# From the Kadanoff–Baym equations to the quantum Boltzmann equation

## 1. Conventions and premises

We consider electrons in one spin-degenerate band with dispersion $\varepsilon_{\mathbf p}$, moving in a scalar potential $U(\mathbf r,t)$ that includes the Hartree term. We set $\hbar=k_B=1$ until the numerical illustration, and write $\int_{\mathbf p}=\int d^3p/(2\pi)^3$. The label $1$ stands for $(\mathbf r_1,t_1)$, and $B\circ C$ is the convolution of two kernels over their intermediate space and time argument.

For one spin direction the Green functions are

$$G^<(1,2)=i\langle\psi^\dagger(2)\psi(1)\rangle,\qquad G^>(1,2)=-i\langle\psi(1)\psi^\dagger(2)\rangle,$$

$$G^R=\theta(t_1-t_2)(G^>-G^<),\qquad G^A=-\theta(t_2-t_1)(G^>-G^<).$$

The self-energy $\Sigma$ is taken to have no time-local part beyond that in $U$, so the same relations give $\Sigma^{R,A}$ in terms of $\Sigma^\gtrless$. Advanced kernels are the adjoints of retarded ones, and we split both into Hermitian parts:

$$G^{R,A}=P\mp\tfrac i2A,\qquad \Sigma^{R,A}=\Lambda\mp\tfrac i2\Gamma .$$

The spectral function is then $A=i(G^>-G^<)$, and the width is

$$\Gamma=\Gamma_{\rm in}+\Gamma_{\rm out},\qquad \Gamma_{\rm in}=-i\Sigma^<,\qquad \Gamma_{\rm out}=i\Sigma^> .$$

The derivation rests on three premises.

- **P1, no initial correlations.** The initial time lies in the remote past, and terms carrying initial correlations are dropped.
- **P2, slow variation.** The state varies on a time scale $\tau_0$ and a length scale $L$ with $\Gamma\tau_0\gg1$, $\Gamma L/v\gg1$ and $pL\gg1$, where $v$ and $p$ are the speed and momentum of the electrons concerned. We keep first order in time and space gradients.
- **P3, quasiparticles.** At each momentum the spectral function has a single narrow peak. Its width is small compared with the frequency scale $\Delta$ on which the self-energies vary, and we keep the leading order in this ratio.

## 2. The Kadanoff–Baym equations

Let $G_0^{-1}=i\partial_t-\varepsilon_{-i\nabla}-U$. Under P1 the Dyson equation holds on the closed time contour, with $G_0^{-1}-\Sigma$ acting on $G$ from the left or from the right. Langreth's rule $(B\circ C)^<=B^R\circ C^<+B^<\circ C^A$ turns these two forms into the Kadanoff–Baym equations

$$(G_0^{-1}-\Sigma^R)\circ G^<=\Sigma^<\circ G^A,\qquad G^<\circ(G_0^{-1}-\Sigma^A)=G^R\circ\Sigma^< . \tag{1}$$

Define $K=G_0^{-1}-\Lambda$ and $[B,C]_\pm=B\circ C\pm C\circ B$. Inserting the Hermitian parts and subtracting the second equation from the first gives

$$[K,G^<]_-+\tfrac i2[\Gamma,G^<]_+=[\Sigma^<,P]_-+\tfrac i2[\Sigma^<,A]_+ .$$

Now substitute $A=i(G^>-G^<)$ and $\Gamma=i(\Sigma^>-\Sigma^<)$. The two terms containing $[\Sigma^<,G^<]_+$ cancel, leaving

$$[K,G^<]_--[\Sigma^<,P]_-=\tfrac12[\Sigma^>,G^<]_+-\tfrac12[\Sigma^<,G^>]_+ . \tag{2}$$

The retarded component of the Dyson equation reads

$$(K+\tfrac i2\Gamma)\circ G^R=1=G^R\circ(K+\tfrac i2\Gamma). \tag{3}$$

## 3. Wigner transform and gradient expansion

Write a kernel as $\tilde B(x,y)$, with centre coordinate $x=(\mathbf r,t)$, the mean of its two arguments, and relative coordinate $y=(\mathbf r_1-\mathbf r_2,\,t_1-t_2)\equiv(\mathbf s,\tau)$. With $k\cdot y=\mathbf p\cdot\mathbf s-\omega\tau$, its Wigner transform is

$$B(\mathbf r,t,\mathbf p,\omega)=\int d^4y\,e^{-ik\cdot y}\,\tilde B(x,y).$$

Hermitian kernels have real transforms. In particular,

$$K=\omega-\varepsilon_{\mathbf p}-U(\mathbf r,t)-\Lambda(\mathbf r,t,\mathbf p,\omega).$$

In a convolution, let $y_1$ and $y_2$ be the relative coordinates of the two factors. Their centres lie at $x+y_2/2$ and $x-y_1/2$, so the transform of $B\circ C$ is

$$\int d^4y_1\,d^4y_2\,e^{-ik\cdot(y_1+y_2)}\,\tilde B(x+\tfrac12y_2,\,y_1)\,\tilde C(x-\tfrac12y_1,\,y_2).$$

By P2 we expand both centre arguments to first order. Under the integral a factor $\mathbf s$ becomes $i\nabla_{\mathbf p}$ and a factor $\tau$ becomes $-i\partial_\omega$. Hence

$$B\circ C\;\to\;BC+\tfrac i2\{B,C\}, \tag{4}$$

with the generalised Poisson bracket

$$\{B,C\}=\partial_\omega B\,\partial_tC-\partial_tB\,\partial_\omega C+\nabla_{\mathbf r}B\cdot\nabla_{\mathbf p}C-\nabla_{\mathbf p}B\cdot\nabla_{\mathbf r}C .$$

The bracket is antisymmetric. To first order, therefore, $[B,C]_-\to i\{B,C\}$ and $[B,C]_+\to2BC$.

### The spectral function

Adding the two forms of (3) cancels the brackets and gives $G^R=1/(K+i\Gamma/2)$, valid through first order in gradients. Its real and imaginary parts yield

$$A=\frac{\Gamma}{K^2+\Gamma^2/4},\qquad P=\frac{K}{K^2+\Gamma^2/4}. \tag{5}$$

### The transport equation

Define a real, frequency-dependent occupation $\phi(\mathbf r,t,\mathbf p,\omega)$ by

$$G^<=iA\phi,\qquad G^>=-iA(1-\phi),$$

where the second relation follows from the first and the definition of $A$. The left side of (2) becomes $-\{K,A\phi\}+\{\Gamma_{\rm in},P\}$. The right side becomes $A[\Gamma_{\rm out}\phi-\Gamma_{\rm in}(1-\phi)]$. Changing the overall sign and using $\Gamma=\Gamma_{\rm in}+\Gamma_{\rm out}$, we obtain

$$\{K,A\phi\}-\{\Gamma_{\rm in},P\}=A\,(\Gamma_{\rm in}-\Gamma\phi). \tag{6}$$

The left side of (6) is of first order in gradients, so $\Gamma_{\rm in}-\Gamma\phi$ is of first order too. Replacing $\Gamma_{\rm in}$ by $\Gamma\phi$ inside the bracket thus makes a second-order change, which P2 drops. By the product rule the left side is then

$$\phi\,\big(\{K,A\}-\{\Gamma,P\}\big)+A\{K,\phi\}+\Gamma\{P,\phi\}.$$

According to (5), $A$ and $P$ are functions of $K$ and $\Gamma$, with

$$\partial_\Gamma A+\partial_KP=0,\qquad A+\Gamma\,\partial_KP=\tfrac12\Gamma A^2,\qquad \Gamma\,\partial_\Gamma P=-\tfrac12KA^2 .$$

The chain rule makes the coefficient of $\phi$ equal to $(\partial_\Gamma A+\partial_KP)\{K,\Gamma\}$, which vanishes by the first identity. The other two identities reduce (6) to

$$\tfrac12\Gamma A^2\,\{K,\phi\}-\tfrac12KA^2\,\{\Gamma,\phi\}=A\,(\Gamma_{\rm in}-\Gamma\phi). \tag{7}$$

## 4. Projection on the quasiparticle shell

The quasiparticle energy $E(\mathbf r,t,\mathbf p)$ and weight $Z$ are defined by

$$K\big|_{\omega=E}=0,\qquad Z^{-1}=\partial_\omega K\big|_{\omega=E}=1-\partial_\omega\Lambda\big|_{\omega=E}.$$

The peak of $A$ has width $Z\Gamma$. By P3 we can integrate (7) over a frequency window that is wide compared with $Z\Gamma$ and narrow compared with $\Delta$. Within it $K=(\omega-E)/Z$, the rates take their values at $\omega=E$, and the limits of the $K$ integration extend to infinity. The three weights in (7) integrate to

$$\int\frac{dK}{2\pi}\,A=1,\qquad\int\frac{dK}{2\pi}\,\tfrac12\Gamma A^2=1,\qquad\int\frac{dK}{2\pi}\,\tfrac12KA^2=0, \tag{8}$$

the last because its integrand is odd. Since $d\omega=Z\,dK$, the spectral function acts on smooth functions as $2\pi Z\,\delta(\omega-E)$. We define the distribution function as the average of $\phi$ over the peak:

$$f(\mathbf r,t,\mathbf p)=\frac1Z\int_{\rm peak}\frac{d\omega}{2\pi}\,A\,\phi .$$

**Right side of (7).** It is linear in $\phi$ with smooth rates. Its integral over $d\omega/2\pi$ is therefore $Z(\Gamma_{\rm in}-\Gamma f)$, whatever the shape of $\phi$ inside the peak.

**Left side of (7).** It is already of first order, so $\phi$ may be replaced there by its zeroth-order value $\phi_0=\Gamma_{\rm in}/\Gamma$. This function is smooth across the peak, and its on-shell value equals $f$ at zeroth order. By (8) the integral is $Z\{K,\phi_0\}$ at $\omega=E$.

Differentiating the condition $K|_{\omega=E}=0$ gives $\partial_aK=-Z^{-1}\partial_aE$, where $a$ is $t$ or a component of $\mathbf r$ or $\mathbf p$. Hence

$$Z\{K,\phi_0\}=\partial_t\phi_0+\partial_tE\,\partial_\omega\phi_0+\nabla_{\mathbf p}E\cdot\nabla_{\mathbf r}\phi_0-\nabla_{\mathbf r}E\cdot\nabla_{\mathbf p}\phi_0 .$$

To the same order, $\partial_af=\partial_a\phi_0+\partial_aE\,\partial_\omega\phi_0$. The first two terms therefore form $\partial_tf$. In the last two, $\phi_0$ can be replaced by $f$, because the extra terms proportional to $\nabla_{\mathbf p}E\cdot\nabla_{\mathbf r}E\;\partial_\omega\phi_0$ cancel.

Equating the two sides gives the **quantum Boltzmann equation**

$$\boxed{\;\partial_tf+\mathbf v\cdot\nabla_{\mathbf r}f+\mathbf F\cdot\nabla_{\mathbf p}f=Z\big[(-i\Sigma^<)(1-f)-(i\Sigma^>)f\big]_{\omega=E}\;} \tag{9}$$

with $\mathbf v=\nabla_{\mathbf p}E$ and $\mathbf F=-\nabla_{\mathbf r}E$. It holds under P1–P3. The first term on the right fills a state in proportion to its vacancy $1-f$, and the second empties it in proportion to its occupation $f$.

We now add a fourth premise.

- **P4, weak coupling.** The shift $\Lambda$ is dropped, and the rates are evaluated at lowest order in the interaction.

Then $Z=1$, $E=\varepsilon_{\mathbf p}+U$, $\mathbf v=\nabla_{\mathbf p}\varepsilon_{\mathbf p}$ and $\mathbf F=-\nabla_{\mathbf r}U$, and (9) becomes

$$\partial_tf+\mathbf v\cdot\nabla_{\mathbf r}f+\mathbf F\cdot\nabla_{\mathbf p}f=(-i\Sigma^<)(1-f)-(i\Sigma^>)f\equiv I_{\mathbf p}. \tag{10}$$

## 5. The electron–phonon collision integral

Let the electron density in a volume $V$ couple to one phonon branch through the potential

$$\Phi(\mathbf r)=V^{-1/2}\sum_{\mathbf q}g_{\mathbf q}\,(b_{\mathbf q}+b^\dagger_{-\mathbf q})\,e^{i\mathbf q\cdot\mathbf r}.$$

The coupling $g_{\mathbf q}$ and the frequency $\Omega_{\mathbf q}$ are real and even in $\mathbf q$. We take the phonons to be undamped, with occupations $N_{\mathbf q}$ and with $\langle b\rangle=\langle bb\rangle=0$. Their correlators $D^>(1,2)=-i\langle\Phi(1)\Phi(2)\rangle$ and $D^<(1,2)=-i\langle\Phi(2)\Phi(1)\rangle$ follow from $b_{\mathbf q}(t)=b_{\mathbf q}e^{-i\Omega_{\mathbf q}t}$:

$$iD^>(\mathbf q,\nu)=2\pi g_{\mathbf q}^2\big[(N_{\mathbf q}+1)\,\delta(\nu-\Omega_{\mathbf q})+N_{-\mathbf q}\,\delta(\nu+\Omega_{\mathbf q})\big],$$

$$iD^<(\mathbf q,\nu)=2\pi g_{\mathbf q}^2\big[N_{\mathbf q}\,\delta(\nu-\Omega_{\mathbf q})+(N_{-\mathbf q}+1)\,\delta(\nu+\Omega_{\mathbf q})\big].$$

The Migdal self-energy consists of one electron line and one phonon line, without vertex corrections: $\Sigma^\gtrless(1,2)=iD^\gtrless(1,2)\,G^\gtrless(1,2)$. Both factors have the same centre coordinate, so the Wigner transform produces no gradient terms:

$$\Sigma^\gtrless(\mathbf p,\omega)=\int_{\mathbf q}\int\frac{d\nu}{2\pi}\;iD^\gtrless(\mathbf q,\nu)\,G^\gtrless(\mathbf p-\mathbf q,\omega-\nu).$$

By P3 and P4 we insert $-iG^<=2\pi f\,\delta(\omega-E)$ and $iG^>=2\pi(1-f)\,\delta(\omega-E)$. We then do the $\nu$ integral and put $\omega$ on shell, where $U$ cancels from the energy differences. With $\mathbf p'=\mathbf p-\mathbf q$ and $\delta_\mp=\delta(\varepsilon_{\mathbf p}-\varepsilon_{\mathbf p'}\mp\Omega_{\mathbf q})$,

$$\begin{aligned}\Gamma_{\rm in}&=2\pi\int_{\mathbf q}g_{\mathbf q}^2\,f_{\mathbf p'}\big[N_{\mathbf q}\,\delta_-+(N_{-\mathbf q}+1)\,\delta_+\big],\\ \Gamma_{\rm out}&=2\pi\int_{\mathbf q}g_{\mathbf q}^2\,(1-f_{\mathbf p'})\big[(N_{\mathbf q}+1)\,\delta_-+N_{-\mathbf q}\,\delta_+\big].\end{aligned} \tag{11}$$

Substituting into (10) and collecting the terms with the same delta function gives

$$I_{\mathbf p}=\int_{\mathbf p'}\big[R(\mathbf p',\mathbf p)-R(\mathbf p,\mathbf p')\big], \tag{12}$$

$$R(\mathbf p,\mathbf p')=2\pi g_{\mathbf q}^2\,\delta(\varepsilon_{\mathbf p}-\varepsilon_{\mathbf p'}-\Omega_{\mathbf q})\big[(N_{\mathbf q}+1)f_{\mathbf p}(1-f_{\mathbf p'})-N_{\mathbf q}f_{\mathbf p'}(1-f_{\mathbf p})\big],$$

where $\mathbf q$ is the first argument of $R$ minus the second.

The squared matrix elements of $\Phi$ are $g_{\mathbf q}^2(N_{\mathbf q}+1)/V$ for emission and $g_{\mathbf q}^2N_{\mathbf q}/V$ for absorption. Fermi's golden rule multiplies each by $2\pi$ times the energy delta function. Weighting with the probability that the initial state is full and the final state empty gives $R/V$ as the net rate from $\mathbf p$ to $\mathbf p'$. Since $\sum_{\mathbf p'}=V\int_{\mathbf p'}$, **equation (12) is the golden-rule collision integral**. Its integrand is antisymmetric in $\mathbf p$ and $\mathbf p'$, so it conserves the electron number.

## 6. Energy transfer from hot electrons to the lattice

Take a homogeneous system with $U=0$, whose phonons are held at a temperature $T_l$. We assume that an additional collision term, conserving electron number and energy, keeps $f$ a Fermi function with temperature $T_e(t)$ and chemical potential $\mu$. That term drops out of the balance for the energy density $u=2\int_{\mathbf p}\varepsilon_{\mathbf p}f_{\mathbf p}$, where the factor 2 counts spin. Exchanging $\mathbf p$ and $\mathbf p'$ in the first term of (12) gives the power lost per volume:

$$Q\equiv-\frac{du}{dt}=2\int_{\mathbf p}\int_{\mathbf p'}\Omega_{\mathbf q}\,R(\mathbf p,\mathbf p').$$

Let $N_e$ and $N_l$ be the Bose functions of $\Omega_{\mathbf q}$ at $T_e$ and $T_l$. On the energy shell the products $f_{\mathbf p'}(1-f_{\mathbf p})$ and $f_{\mathbf p}(1-f_{\mathbf p'})$ have ratio $e^{\Omega_{\mathbf q}/T_e}$ and difference $f_{\mathbf p'}-f_{\mathbf p}$. They therefore equal this difference times $N_e+1$ and $N_e$, respectively. The square bracket in $R$ reduces to $(f_{\mathbf p'}-f_{\mathbf p})(N_e-N_l)$, which vanishes at $T_e=T_l$. Thus

$$Q=4\pi\int_{\mathbf q}g_{\mathbf q}^2\,\Omega_{\mathbf q}\,(N_e-N_l)\,S_{\mathbf q},\qquad S_{\mathbf q}=\int_{\mathbf p'}(f_{\mathbf p'}-f_{\mathbf p'+\mathbf q})\,\delta(\varepsilon_{\mathbf p'+\mathbf q}-\varepsilon_{\mathbf p'}-\Omega_{\mathbf q}). \tag{13}$$

Now choose a model with $\varepsilon_{\mathbf p}=p^2/2m$ and longitudinal phonons $\Omega_{\mathbf q}=c_sq$ for $q<q_D$, without umklapp processes. Let $\Phi$ be a deformation potential $\Xi$ times the dilatation. At mass density $\rho$ a mode has displacement amplitude $(2\rho V\Omega_{\mathbf q})^{-1/2}$, so $g_{\mathbf q}^2=\Xi^2q/(2\rho c_s)$.

The delta function in $S_{\mathbf q}$ fixes the component of $\mathbf p'$ along $\mathbf q$ at $mc_s-q/2$ and supplies a factor $m/q$. The transverse integral is $2\pi m\int d\varepsilon$, starting at $\varepsilon_0=(mc_s-q/2)^2/2m$. Hence

$$S_{\mathbf q}=\frac{m^2}{4\pi^2q}\int_{\varepsilon_0}^\infty\big[f(\varepsilon)-f(\varepsilon+\Omega_{\mathbf q})\big]d\varepsilon=\frac{m^2}{4\pi^2q}\int_{\varepsilon_0}^{\varepsilon_0+\Omega_{\mathbf q}}f\,d\varepsilon=\frac{m^2\Omega_{\mathbf q}}{4\pi^2q}.$$

The last step sets $f=1$ in the remaining interval. This requires degenerate electrons, with $\mu$ at the Fermi energy $E_F=p_F^2/2m$ and

$$E_F-\frac{(mc_s+q_D/2)^2}{2m}\gg T_e. \tag{14}$$

Equation (13) now gives

$$Q=\frac{m^2\Xi^2c_s}{4\pi^3\rho}\int_0^{q_D}q^4\,(N_e-N_l)\,dq. \tag{15}$$

When both temperatures are large compared with $\Theta=c_sq_D$, we have $N_e-N_l\to(T_e-T_l)/(c_sq)$, and

$$Q\to G_{\rm ep}(T_e-T_l),\qquad G_{\rm ep}=\frac{m^2\Xi^2q_D^4}{16\pi^3\rho}. \tag{16}$$

For electron density $n$ and $T_e\ll E_F$, the Sommerfeld heat capacity is $\gamma T_e$ with $\gamma=\pi^2n/(2E_F)$, so $\gamma T_e\,dT_e/dt=-Q$. Starting from $T_0$, the excess temperature falls by a factor $e$, to $T_1=T_l+(T_0-T_l)/e$, in the time

$$t_1=\int_{T_1}^{T_0}\frac{\gamma T_e\,dT_e}{Q(T_e)}\;\to\;\frac{\gamma}{G_{\rm ep}}\big[(1-e^{-1})(T_0-T_l)+T_l\big], \tag{17}$$

where the second form uses (16).

To check P2 and P3 we need the width at the Fermi surface. Add the two rates (11) at $\varepsilon_{\mathbf p}=\mu$ and use $1-f(\mu-\Omega)=f(\mu+\Omega)$. Under (14) each delta function, integrated over the cosine of the angle between $\mathbf p$ and $\mathbf q$, gives $m/(p_Fq)$. The phonon contribution to the width is therefore

$$\Gamma_F=\frac{m\Xi^2}{2\pi\rho c_sp_F}\int_0^{q_D}q^2\,\big[N_l+f(\mu+c_sq)\big]\,dq. \tag{18}$$

## 7. Numerical illustration: laser-heated electrons in a model of Au

A laser pulse leaves the electrons at $T_0$ = 2000 K, and the lattice is held at $T_l$ = 300 K. The assumed model parameters are an atomic density $n$ = 60 nm⁻³, one conduction electron per atom with the free-electron mass, and $\Xi$ = 4 eV. The atomic mass is $M$ = 197 amu. We set $\rho=nM$, $p_F=(3\pi^2n)^{1/3}$ and, for one longitudinal mode per atom, $q_D=(6\pi^2n)^{1/3}$.

The sound speed comes from the compiled room-temperature elastic constants of Au listed by Blaschke: $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa. In a cubic crystal the modulus for longitudinal strain along a unit vector $\mathbf e$ is

$$C_{11}-2(C_{11}-C_{12}-2C_{44})(e_x^2e_y^2+e_y^2e_z^2+e_z^2e_x^2).$$

The last factor averages to $1/5$ over directions. The isotropic model uses this average, $\rho c_s^2=C_L=(3C_{11}+2C_{12}+4C_{44})/5$.

In SI units, $q$ and $p_F$ are wave numbers, $E_F=\hbar^2p_F^2/2m$, the phonon energy is $\hbar c_sq$ and $\Theta=\hbar c_sq_D/k_B$. The prefactors of (15) and (18) gain a factor $1/\hbar^2$, $G_{\rm ep}$ gains $k_B/\hbar^3$, and $\gamma$ gains $k_B^2$. The results below rest on the assumed parameters and belong to the model.

| Quantity | Value |
|---|---|
| Longitudinal modulus $C_L$ | 214 GPa |
| Sound speed $c_s$ | 3.30 km/s |
| Phonon cutoff temperature $\Theta$ | 385 K |
| Fermi energy $E_F$ | 5.59 eV |
| Heat-capacity coefficient $\gamma$ | 63.0 J m⁻³ K⁻² |
| Coupling constant $G_{\rm ep}$, from (16) | 2.23 × 10¹⁶ W m⁻³ K⁻¹ |
| Initial power loss $Q(T_0)$, from (15) | 3.75 × 10¹⁹ W m⁻³ |
| Initial width $\hbar\Gamma_F$, from (18) | 6.44 meV |
| Initial scattering time $1/\Gamma_F$ | 102 fs |

Integrating (17) with the full power loss (15), the electrons cool from 2000 K to 925 K in **$t_1$ = 3.96 ps**. The high-temperature form of (17) gives 3.88 ps, which is shorter by 1.9 %.

The full power loss (15) approaches its high-temperature form (16) from below as $T_e$ rises, which is why (16) underestimates the cooling time. The figure shows their ratio against $T_e$ for the same model parameters, with the lattice held at 300 K, 100 K and 30 K. For $T_l$ = 300 K the ratio is 0.987 at the start of the cooling, whereas it falls far below one when both temperatures are small compared with $\Theta$.

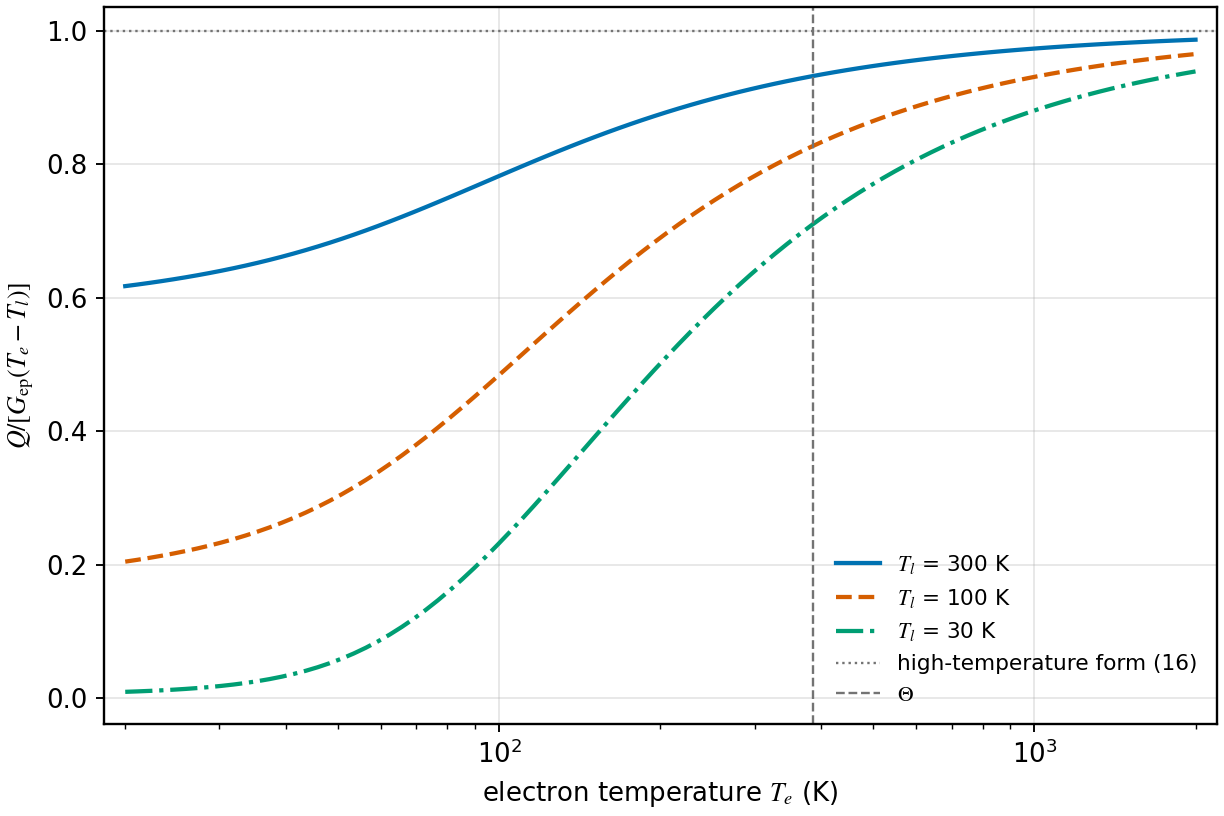

The left side of (14) is 19.5 times $k_BT_0$, so the degeneracy condition is met. The rates (11) vary with frequency through the Fermi functions, which makes $\Delta$ of order $k_BT_e$. At the start of the cooling $\hbar\Gamma_F/k_BT_0$ = 0.037, so the phonon-induced width is small on this scale, as P3 requires. With $\tau_0=t_1$ we find $\Gamma_Ft_1$ = 39, so the cooling extends over many scattering times, as P2 requires.